# Error propagation in the synergy of an etch cycle

Dear colleague,

The synergy of an etch cycle is built from three measured losses per cycle, and their errors enter it with unequal weights. I shall infer it from fifteen step heights on GaN, made up for this exercise and rounded as profilometer readings are, and carry the errors of those readings through each step. The results belong to these readings and to the model stated below; none is a measured property of GaN.

## The recipes and the readings

A full cycle consists of a Cl₂ plasma step, which modifies the surface, and an argon-ion step, which removes material. I write $E$ for its etch per cycle (EPC). In the first control experiment the ion step is omitted, and the loss per cycle is $a$. In the second the chlorine plasma is omitted, and the loss per cycle is $b$. All other settings stay the same. Losses count as positive, and I take $E>0$ and $a,b\ge 0$. The synergy $S$ and its deficit $u$ are defined by

$$S=1-\frac{a+b}{E},\qquad u=1-S=\frac{a+b}{E}. \tag{1}$$

The depth $d=E-a-b=SE$ is the part of the EPC that the two steps do not yield separately. Ideal synergy, $S=1$, means that both controls remove nothing.

Each reading comes from its own masked coupon, processed for $N$ cycles. The mask is then stripped, and the profilometer gives the height $h$ of the step between the protected and the exposed surface. These are the made-up readings:

| Cycles $N$ | Full cycle, $h$ (nm) | Cl₂ plasma alone, $h$ (nm) | Argon ions alone, $h$ (nm) |
|---|---|---|---|
| 40 | 18.3 | 1.2 | 2.0 |
| 80 | 34.3 | 2.6 | 3.3 |
| 120 | 50.9 | 2.9 | 5.3 |
| 160 | 68.7 | 2.8 | 5.9 |
| 200 | 84.9 | 3.9 | 6.5 |

I model each of the three series by a straight line,

$$h_i=z+rN_i+e_i,\qquad i=1,\dots,n,\quad n=5, \tag{2}$$

where the rate $r$ stands for $E$, $a$ or $b$ and is constant within a series. The offset $z$, one for each series, collects whatever happens once per coupon, such as a loss during the mask strip. The cycle numbers carry no error. The errors $e_i$ of all fifteen readings are independent and Gaussian, with zero mean and an assumed standard deviation $\sigma$ of 0.5 nm, which I treat as known and which includes the scatter between coupons. The problem is to find the three rates and three offsets, and from them $S$ with its error.

## From heights to rates

A hat marks an estimate. I minimise $\sum_i(h_i-z-rN_i)^2$ for each series. Setting the derivatives with respect to $z$ and $r$ to zero gives

$$\hat r=\frac{1}{Q}\sum_i (N_i-\bar N)\,h_i,\qquad \hat z=\bar h-\hat r\bar N,\qquad Q=\sum_i(N_i-\bar N)^2, \tag{3}$$

where a bar denotes the mean over the series. Now insert (2). Because $\sum_i(N_i-\bar N)=0$ and $\sum_i(N_i-\bar N)N_i=Q$, the offset drops out and

$$\hat r-r=\frac1Q\sum_i(N_i-\bar N)\,e_i .$$

The estimate is thus unbiased and Gaussian. It is uncorrelated with the mean error $\bar e$, since its weights sum to zero. Adding the variances of independent terms gives

$$\sigma_r^2=\operatorname{var}(\hat r)=\frac{\sigma^2}{Q},\qquad \operatorname{var}(\hat z)=\sigma^2\left(\frac1n+\frac{\bar N^2}{Q}\right). \tag{4}$$

All three series have $\bar N=$ 120 and $Q=$ 16000, so they share one $\sigma_r$, whatever their slopes. With errors quoted as one standard deviation, here and below, the inferred parameters are:

| Series | Rate (nm per cycle) | Offset (nm) |
|---|---|---|
| Full cycle, $E$ | 0.4190 ± 0.0040 | 1.14 ± 0.52 |
| Cl₂ plasma alone, $a$ | 0.0140 ± 0.0040 | 1.00 ± 0.52 |
| Argon ions alone, $b$ | 0.0290 ± 0.0040 | 1.12 ± 0.52 |

Under my premises, the sum of the squared residuals divided by $\sigma^2$ follows a $\chi^2$ distribution with $15-6=9$ degrees of freedom, which has mean 9 and standard deviation $\sqrt{18}$. The readings give 8.9, within one standard deviation of that mean. This test therefore gives no reason to reject the straight lines or the assumed $\sigma$.

## From rates to synergy

Write $\hat a=a+\delta a$, $\hat b=b+\delta b$ and $\hat E=E+\delta E$, and form $\hat S$ and $\hat u$ from (1). Putting the difference over a common denominator and using $a+b=uE$ gives the identity

$$\hat S-S=u-\frac{uE+\delta a+\delta b}{E+\delta E}=\frac{u\,\delta E-\delta a-\delta b}{E+\delta E}. \tag{5}$$

For $|\delta E|\ll E$, the denominator becomes $E$ to first order in the errors. By $\operatorname{var}(S)=\sigma_S^2$ I mean the variance of this first-order expression, and I evaluate it at the fitted rates. The three series share no reading, so their errors are independent, and

$$\operatorname{var}(S)=\frac{\operatorname{var}(\hat a)+\operatorname{var}(\hat b)+(1-S)^2\operatorname{var}(\hat E)}{E^2}. \tag{6}$$

Each control enters with weight one, and the EPC enters with weight $(1-S)^2$. The controls supply the larger part of the variance when

$$(1-S)^2\operatorname{var}(\hat E)<\operatorname{var}(\hat a)+\operatorname{var}(\hat b). \tag{7}$$

If the three variances and $E$ stay fixed as $S\to1$, the left side vanishes. Near ideal synergy the error is then set by the two control experiments, measured against the size of the EPC, and the error of the EPC drops out.

With our equal variances, (6) becomes $\sigma_S=(\sigma_r/E)\sqrt{2+u^2}$, and the result of the inversion is

$\hat S=$ 0.897 ± 0.013.

The EPC contributes the fraction $u^2/(2+u^2)$ of the variance, which is 0.52 %. To match the two controls together, its standard deviation would have to rise to $\sqrt2\,\sigma_r/u$. That is 13 % of the EPC, against the present 0.94 %. The deficit has the same absolute error as $S$, so $\hat u=$ 0.103 is known to 13 % of itself.

The small weight of the EPC is a property of the ratio. In the difference $d=E-a-b$ all three rates have weight one, so $\operatorname{var}(\hat d)=3\sigma_r^2$ and the EPC supplies a third of it. The readings give $\hat d=$ 0.376 ± 0.007 nm per cycle.

## An interval without linearisation

You can check the first-order step by Fieller's construction, which avoids dividing by a random quantity. Put $V=\operatorname{var}(\hat a)+\operatorname{var}(\hat b)$ and $v=\operatorname{var}(\hat E)$. For the true $u$, the combination $\hat a+\hat b-u\hat E$ is a sum of independent Gaussian variables, with mean zero and variance $V+u^2v$. Hence the inequality

$$(\hat a+\hat b-u\hat E)^2\le k^2\,(V+u^2v) \tag{8}$$

holds with probability $\operatorname{erf}(k/\sqrt2)$ for any chosen $k>0$. Divide by $\hat E^2$ and define $g=k^2v/\hat E^2$ and $w=k^2V/\hat E^2$. The inequality becomes

$$(1-g)\,u^2-2\hat u\,u+\hat u^2-w\le0 .$$

For $g<1$, meaning that the fitted EPC lies more than $k$ standard deviations from zero, the solutions fill the interval between

$$u_\pm=\frac{\hat u\pm\sqrt{g\hat u^2+(1-g)\,w}}{1-g}. \tag{9}$$

Replacing $1-g$ by 1 returns $\hat u\pm k\sigma_S$, with $\sigma_S$ from (6).

For $k=$ 2 the confidence level is 95.4 %, and our readings give $g=$ 0.00036. The interval for $S$ runs from 0.871 to 0.924. Its ends differ from those of $\hat S\pm k\sigma_S$ by at most 0.00004, less than a hundredth of $\sigma_S$. The interval excludes ideal synergy: the sum $\hat a+\hat b$ lies 7.7 of its standard deviations above zero.

## Errors that the coupons share

Three departures from independent reading errors act on $S$ in different ways.

**A common height calibration.** If the errors of the rates are correlated, squaring the numerator of (5) adds to (6) the term

$$\frac{2}{E^2}\left[\operatorname{cov}(\hat a,\hat b)-u\operatorname{cov}(\hat a,\hat E)-u\operatorname{cov}(\hat b,\hat E)\right].$$

Suppose your profilometer multiplies every height by the same factor $1+\gamma$. By (3) each rate acquires that factor, and the numerator of (5) is $\gamma(uE-a-b)=0$. The calibration changes $E$, $a$, $b$ and $d$ but cancels from $S$. Entering it in (6) as three independent errors, without the covariances, would overstate $\sigma_S$.

**A common offset that is not fitted.** Suppose you take a single coupon per recipe, all at the same $N$, and use $h/N$ as the rate. If the three steps contain the same offset $z$, noise-free readings give an apparent synergy $S_1$ with

$$S_1-S=u-\frac{uNE+2z}{NE+z}=-\frac{(1+S)\,z}{NE+z}. \tag{10}$$

This bias survives at $S=1$, because the offset remains in the control readings when $a$ and $b$ vanish. Our three fitted offsets differ by less than one standard deviation of any of them. For $z$ equal to their mean, 1.09 nm, and $N=$ 200, equation (10) gives a shift of -0.024.

The last row of readings, used alone, yields $S_1=$ 0.878 ± 0.008, where the error follows from (6) with a standard deviation $\sigma/N$ for each rate. That error bar is smaller than the one from the fitted slopes, but the shift just found is more than twice its size. Fitting the offsets costs precision and removes this bias.

**A separate scale error in each series.** Suppose the plasma conditions differ between series, so that each realised rate departs from its nominal value by a random fraction with zero mean and standard deviation $\eta$. Let the three fractions be independent of one another and of the reading errors. Each series still follows a straight line, so the $\chi^2$ test cannot reveal this error. The variance of a rate becomes $\sigma_r^2+\eta^2r^2$, and (6) gives

$$\operatorname{var}(S)=\frac{(2+u^2)\,\sigma_r^2}{E^2}+\eta^2\,\frac{a^2+b^2+(a+b)^2}{E^2}. \tag{11}$$

In the second term, $(a+b)^2$ comes from the EPC and $a^2+b^2$ from the controls. For non-negative losses,

$$\tfrac12(a+b)^2\le a^2+b^2\le(a+b)^2 ,$$

so the EPC supplies between one half and two thirds of that term, however small the positive deficit $u$ may be. The dominance of the controls near $S=1$ therefore rests on the part of their error that does not shrink with $a$ and $b$.

With an assumed $\eta$ of 5 %, the second term alone corresponds to a standard deviation of 0.0064. The total $\sigma_S$ rises from 0.0134 to 0.0148, and the share of the EPC in the variance rises to 12 %. Equating the two sides of (7) gives $u^2\sigma_r^2+\eta^2(a+b)^2=2\sigma_r^2+\eta^2(a^2+b^2)$. For $ab>0$ and $u^2<2$, the controls thus remain the larger source as long as

$$\eta<\sigma_r\sqrt{\frac{2-u^2}{2ab}}, \tag{12}$$

which at the fitted rates is 20 %.

The contribution of the EPC to the error starts far below that of the controls, grows almost in proportion to $\eta$ and overtakes it at this value. The curves show both contributions as standard deviations, together with the total $\sigma_S$ from (11), which is their sum in quadrature, at the fitted rates and with $\sigma_r$ fixed at 0.0040 nm per cycle. At the assumed $\eta$ of 5 %, the total still lies close to the curve of the controls.

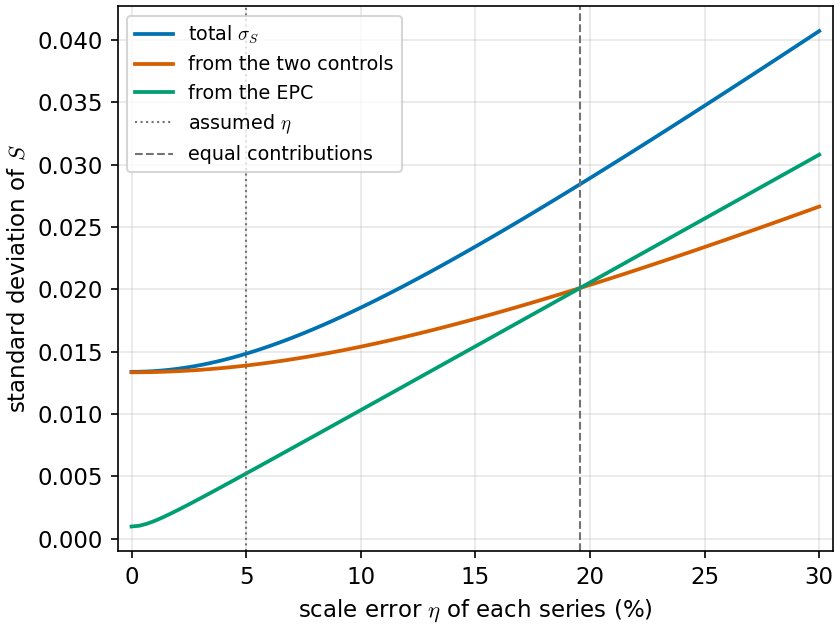

## Where to spend further cycles

Return to $\eta=0$, and multiply all cycle numbers of a series by a factor $\lambda$, treated as continuous. I assume that the straight lines and the value of $\sigma$ hold over the new range. Then $Q$ grows by $\lambda^2$, and the error of that rate becomes $\sigma_r/\lambda$. With one factor for each series,

$$\operatorname{var}(S)=\frac{\sigma_r^2}{E^2}\left(\frac1{\lambda_a^2}+\frac1{\lambda_b^2}+\frac{u^2}{\lambda_E^2}\right). \tag{13}$$

Doubling the length of the full-cycle series lowers $\sigma_S$ by 0.20 %. Doubling both control series lowers it by 49.6 %.

To keep the total number of cycles unchanged, impose $\lambda_a+\lambda_b+\lambda_E=3$. For $u>0$, a Lagrange multiplier gives $\lambda_a^{-3}=\lambda_b^{-3}=u^2\lambda_E^{-3}$. Each term of (13) is convex for positive $\lambda$, so this stationary point is the minimum:

$$\lambda_a=\lambda_b=\frac{3}{2+u^{2/3}},\qquad \lambda_E=u^{2/3}\lambda_a,\qquad \sigma_{S,\min}=\frac{\sigma_r}{3E}\left(2+u^{2/3}\right)^{3/2}. \tag{14}$$

At the fitted deficit, each control series should end at 270 cycles and the full-cycle series at 59. The relative error of the EPC then rises to 3.2 %, while $\sigma_S$ falls from 0.0134 to 0.0104 with the same number of coupons and cycles. The second term of (11) does not depend on the factors $\lambda$, so the same allocation is best when $\eta$ is not zero. That term is also the limit of the variance as all three series are lengthened: at the assumed $\eta$, lengthening these three series cannot bring $\sigma_S$ below 0.0064 .

With best wishes,

Your colleague in theory